# Worked problem: the mode split at which readout noise equals Brownian noise

## Problem

A model gyroscope has a proof mass that moves along $x$ in the drive mode and along $y$ in the sense mode. An aluminum nitride film turns the sense displacement into charge, $q=\eta y$, which a charge amplifier reads. The drive holds $x=X\cos\omega t$. The sense mode has the angular frequency $\omega_s$, and the mode split is $D=\omega_s-\omega$.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 300 K | given |
| Drive frequency $\omega/2\pi$ | 20 kHz | given |
| Drive amplitude $X$ (peak) | 5 µm | given |
| Mass $m$, the same in both modes | 10⁻⁸ kg | assumed |
| Sense quality factor $Q$ | 500 | assumed |
| Charge per displacement $\eta$ | 200 nC/m | assumed |
| Film and wiring capacitance $C_s$ | 8 pF | assumed |
| Feedback capacitance $C_f$ | 2 pF | assumed |
| Amplifier input voltage noise $e_n$ | 5 nV/√Hz | assumed |

1. Find the displacement noise of the readout.
2. Find the split $|D|$ at which readout and Brownian motion contribute equal rate noise.
3. Find how much the total rate noise falls if the modes are then matched completely.

**Conventions and premises.**

- All spectral densities are one-sided and per hertz; $D$ and $\omega$ are in rad/s.
- The sense damping is viscous with a fixed coefficient $c=m\omega/Q$, so $Q$ refers to the drive frequency.
- The rotation rate $\Omega$ about $z$ is constant, and terms in $\Omega^2$ are dropped.
- The amplifier is ideal apart from $e_n$, and its feedback is purely capacitive. The force that $e_n$ exerts through the film is left out.
- Readout noise and Brownian noise are uncorrelated.
- Noise is taken at offsets from $\omega$ that are small compared with $\omega/2Q$.

## Solution

### Step 1: from amplifier noise to displacement noise

Let $v_n$ be the noise voltage at the amplifier's inverting input and $v_o$ the output voltage. Charge balance at that input reads

$$q=C_s v_n+C_f(v_n-v_o),\qquad v_o=-\frac{q-(C_s+C_f)v_n}{C_f}.$$

The voltage noise therefore acts like a charge noise of magnitude $(C_s+C_f)e_n$. Division by $\eta$ gives the displacement noise density

$$S_x=\left[\frac{(C_s+C_f)\,e_n}{\eta}\right]^2 .$$

The charge noise is (8 pF + 2 pF) × 5 nV/√Hz = 5.00 × 10⁻²⁰ C/√Hz. Divided by 200 nC/m, it becomes $\sqrt{S_x}$ = 0.250 pm/√Hz, so $S_x$ = 6.25 × 10⁻²⁶ m²/Hz.

### Step 2: the response to rotation

In the rotating frame the Coriolis force along $y$ is $-2m\Omega\dot x$, and the sense mode obeys

$$m\ddot y+c\dot y+m\omega_s^2y=-2m\Omega\dot x=2m\Omega\omega X\sin\omega t .$$

The displacement amplitude is $Y=2m\Omega\omega X\,|\chi|$, where the susceptibility at the drive frequency satisfies

$$|\chi|^2=\frac{1}{m^2\left[(\omega_s^2-\omega^2)^2+\omega^4/Q^2\right]} .$$

For $|D|\ll\omega$ we have $\omega_s^2-\omega^2=D(2\omega+D)\approx2\omega D$. With the half-width $\gamma=\omega/2Q$ this gives

$$|\chi|^2\approx\frac{1}{4m^2\omega^2\,(D^2+\gamma^2)} .$$

### Step 3: both noises as rotation rates

A synchronous demodulator multiplies $y$ by $2\cos(\omega t+\varphi)$, with $\varphi$ set to the phase of the Coriolis response, and keeps the slow part. The signal yields $Y$. Noise from just above and just below $\omega$ lands at the same low frequency, so a displacement density $S_y$ yields an amplitude density $2S_y$. The equivalent rate density is

$$S_\Omega=\frac{2S_y}{(2m\omega X)^2|\chi|^2} .$$

**Brownian part.** For viscous damping at temperature $T$, the classical fluctuation–dissipation theorem gives the force density $S_F=4k_BTc=4k_BTm\omega/Q$. The displacement density is $S_y=S_F|\chi|^2$. The susceptibility cancels:

$$S_\Omega^{\rm th}=\frac{2S_F}{(2m\omega X)^2}=\frac{2k_BT}{mQ\omega X^2} .$$

**Readout part.** Here $S_y=S_x$, and the susceptibility stays:

$$S_\Omega^{\rm ro}=\frac{2S_x\,(D^2+\gamma^2)}{X^2} .$$

The Brownian part does not depend on the split. The readout part grows with it, because a larger split gives less displacement per unit of rate.

### Step 4: the split at equality

Setting the two densities equal removes $X$:

$$\boxed{D^2+\left(\frac{\omega}{2Q}\right)^2=\frac{k_BT}{mQ\omega S_x}\equiv\Lambda^2}$$

A real nonzero split requires $\Lambda>\gamma$, which is the condition $S_x<4k_BTQ/(m\omega^3)$. If $S_x$ is larger than this, readout noise exceeds Brownian noise even at $D=0$.

Now the numbers:

- $\omega$ = 2π × 20 kHz = 1.26 × 10⁵ rad/s
- $k_BT$ = 4.14 × 10⁻²¹ J
- $\Lambda^2$ = (4.14 × 10⁻²¹ J) / (10⁻⁸ kg × 500 × 1.26 × 10⁵ s⁻¹ × 6.25 × 10⁻²⁶ m²/Hz) = 1.05 × 10⁵ s⁻²
- $\gamma$ = (1.26 × 10⁵ rad/s) / (2 × 500) = 126 rad/s

The units reduce through J = kg m² s⁻² and Hz⁻¹ = s. Since $\Lambda>\gamma$, the crossing exists:

$|D|=\sqrt{\Lambda^2-\gamma^2}$ = 299 rad/s, or **$|D|/2\pi$ = 47.7 Hz**.

This is less than one hundredth of the drive frequency, in keeping with the premise $|D|\ll\omega$. As a check, solving the equality for $\omega_s>\omega$ with the full $\omega_s^2-\omega^2$ gives 47.61 Hz, against 47.66 Hz from the boxed formula.

### Step 5: what closer matching gains

Uncorrelated densities add, so the total is

$$S_\Omega=S_\Omega^{\rm th}\left(1+\frac{D^2+\gamma^2}{\Lambda^2}\right).$$

At the crossing the bracket equals 2. At $D=0$ it equals $1+\gamma^2/\Lambda^2$. Complete matching therefore multiplies the total noise amplitude by

$$\sqrt{\frac{1+\gamma^2/\Lambda^2}{2}}>\frac{1}{\sqrt2} .$$

From the crossing onward, matching can lower the noise amplitude by less than a factor $\sqrt2$, whatever the device parameters.

For this model the Brownian amplitude density is $\sqrt{S_\Omega^{\rm th}}$ = 2.30 × 10⁻⁵ (rad/s)/√Hz = 4.74 (°/h)/√Hz, with 3600 seconds in an hour. The table multiplies the crossing split by simple factors; the noise columns are in (°/h)/√Hz.

| Split relative to crossing | Split in Hz | Brownian | Readout | Total |
|---|---|---|---|---|
| 0 | 0 | 4.74 | 1.83 | 5.08 |
| 1/2 | 23.8 | 4.74 | 2.85 | 5.53 |
| 1 | 47.7 | 4.74 | 4.74 | 6.70 |
| 2 | 95.3 | 4.74 | 8.93 | 10.1 |
| 4 | 191 | 4.74 | 17.6 | 18.2 |

Complete matching lowers the total from 6.70 to 5.08 (°/h)/√Hz, a reduction of 24.2 percent.

The mode split $|D|/2\pi$ is varied in the plot of the Brownian, readout and total rate noise, with $T$ = 300 K, $X$ = 5 µm, $Q$ = 500 and the other values of the data table held fixed. To the left of the crossing the total flattens toward its value at complete matching, which stays above the Brownian level. To the right it rises and approaches the readout curve.

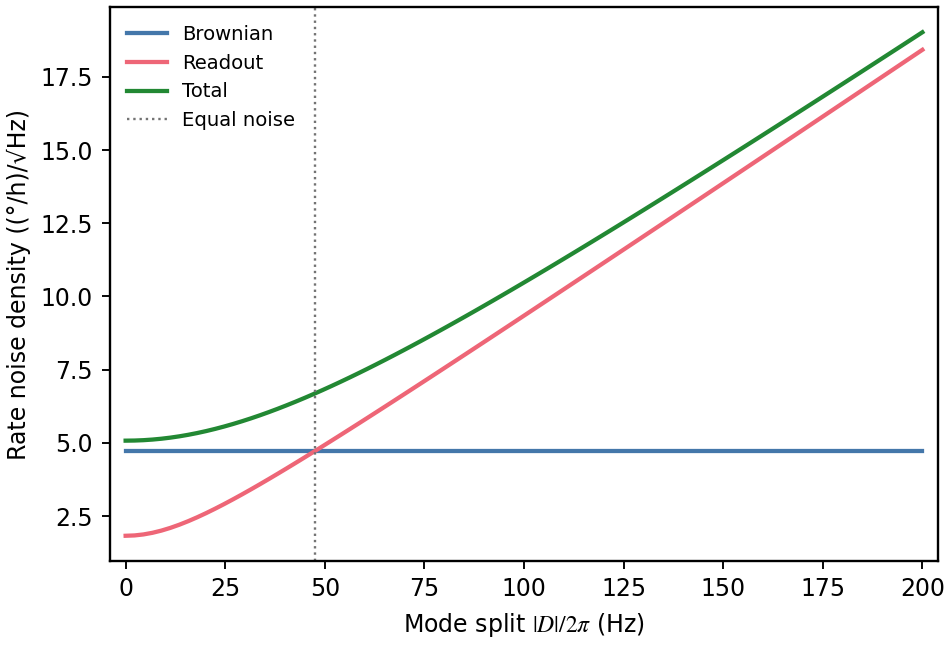

## Answers

1. The readout displacement noise is 0.250 pm/√Hz.
2. Readout and Brownian rate noise are equal at a split of 47.7 Hz.
3. Matching the modes completely from there reduces the total rate noise amplitude by 24.2 percent.

These values belong to the model with the assumed parameters in the data table.